Finding the thermal layer from the Hsu range

Problem

A heated chip lid with etched cavities stands in an immersion tank of a model dielectric coolant. The following readings are made for this exercise and rounded as data are. Each ± is a standard uncertainty, and the four errors are taken as independent.

• Wall superheat ΔTw = Tw − Tsat: 10.0 ± 0.2 K
• Bulk subcooling ΔTsub = Tsat − Tbulk: 30.0 ± 0.5 K
• Smallest active mouth radius r₋: 0.65 ± 0.03 µm
• Largest active mouth radius r₊: 11.8 ± 0.4 µm

Find the thermal layer thickness d and the capillary parameter B = 2σTsat/(ρv hfg). Here σ is the surface tension, ρv the vapour density and hfg the latent heat per unit mass.

Model

The embryo is a hemisphere whose radius r equals that of the cavity mouth, so its top lies at height r. The liquid temperature falls linearly from Tw at the wall to Tbulk at height d, and the embryo does not disturb it:

T(y) − Tsat = ΔTw − S y/d, with S = ΔTw + ΔTsub.

By the Young–Laplace law, the vapour pressure exceeds the liquid pressure by 2σ/r. We linearise the Clapeyron relation about Tsat, neglect the liquid's specific volume beside the vapour's, and ignore the effect of curvature on the saturation curve. The slope is then dp/dT = ρv hfg/Tsat, so the vapour needs a superheat (2σ/r)/(dp/dT) = B/r.

Hsu's criterion calls a cavity active if the liquid at the embryo's top is at least this hot:

ΔTw − S r/d ≥ B/r.

Multiplying by r > 0 gives

S r²/d − ΔTw r + B ≤ 0.

The active radii therefore lie between the two roots

r∓ = [d ΔTw/(2S)] {1 ∓ √[1 − 4SB/(d ΔTw²)]},

provided that the square root is real.

Inversion

The sum and product of the roots are

r₋ + r₊ = d ΔTw/S and r₋ r₊ = B d/S.

Solving for the unknowns gives

d = S (r₋ + r₊)/ΔTw
B = ΔTw r₋ r₊/(r₋ + r₊).

The subcooling cancels from B.

Errors

Let ε be the relative standard uncertainty of a reading, with subscripts w, sub, − and + for ΔTw, ΔTsub, r₋ and r₊. Let f = r₋/(r₋ + r₊) and g = ΔTsub/S. To first order, the logarithms of the two solutions change by

δB/B = δΔTw/ΔTw + (1 − f) δr₋/r₋ + f δr₊/r₊
δd/d = f δr₋/r₋ + (1 − f) δr₊/r₊ + g (δΔTsub/ΔTsub − δΔTw/ΔTw).

ΔTw also enters S, which reduces its coefficient in δd/d from −1 to −g. For independent errors the squares add:

(uB/B)² = εw² + (1 − f)² ε₋² + f² ε₊²
(ud/d)² = f² ε₋² + (1 − f)² ε₊² + g² (εw² + εsub²).

Answer

d = 49.8 ± 1.9 µm
B = 6.16 ± 0.30 µm K

Here f = 0.052. The largest contribution to uB/B comes from r₋ (4.4 %), and the largest to ud/d comes from r₊ (3.2 %). To sharpen B, measure the smallest active cavity better; to sharpen d, the largest.

Putting d and B back into the formula for r∓ returns both measured radii. This checks the algebra but not the model, because two radii fix two unknowns. Nor can the radii separate σ, Tsat, ρv and hfg, which enter through B alone.

Hsu's criterion, ΔTw − S r/d ≥ B/r, is plotted with its two sides as separate curves against r on a logarithmic axis, for ΔTw = 10.0 K, ΔTsub = 30.0 K and the values of d and B found above. The curves cross at the measured radii, 0.65 µm and 11.8 µm, and only between them is the liquid at the embryo's top hotter than the vapour needs. Below r₋ the needed superheat B/r rises steeply, while above r₊ the embryo's top reaches into liquid that is too cool.

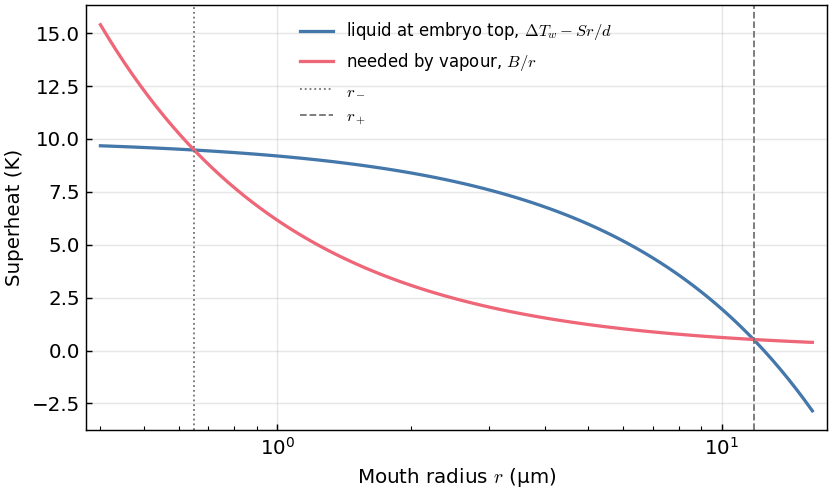

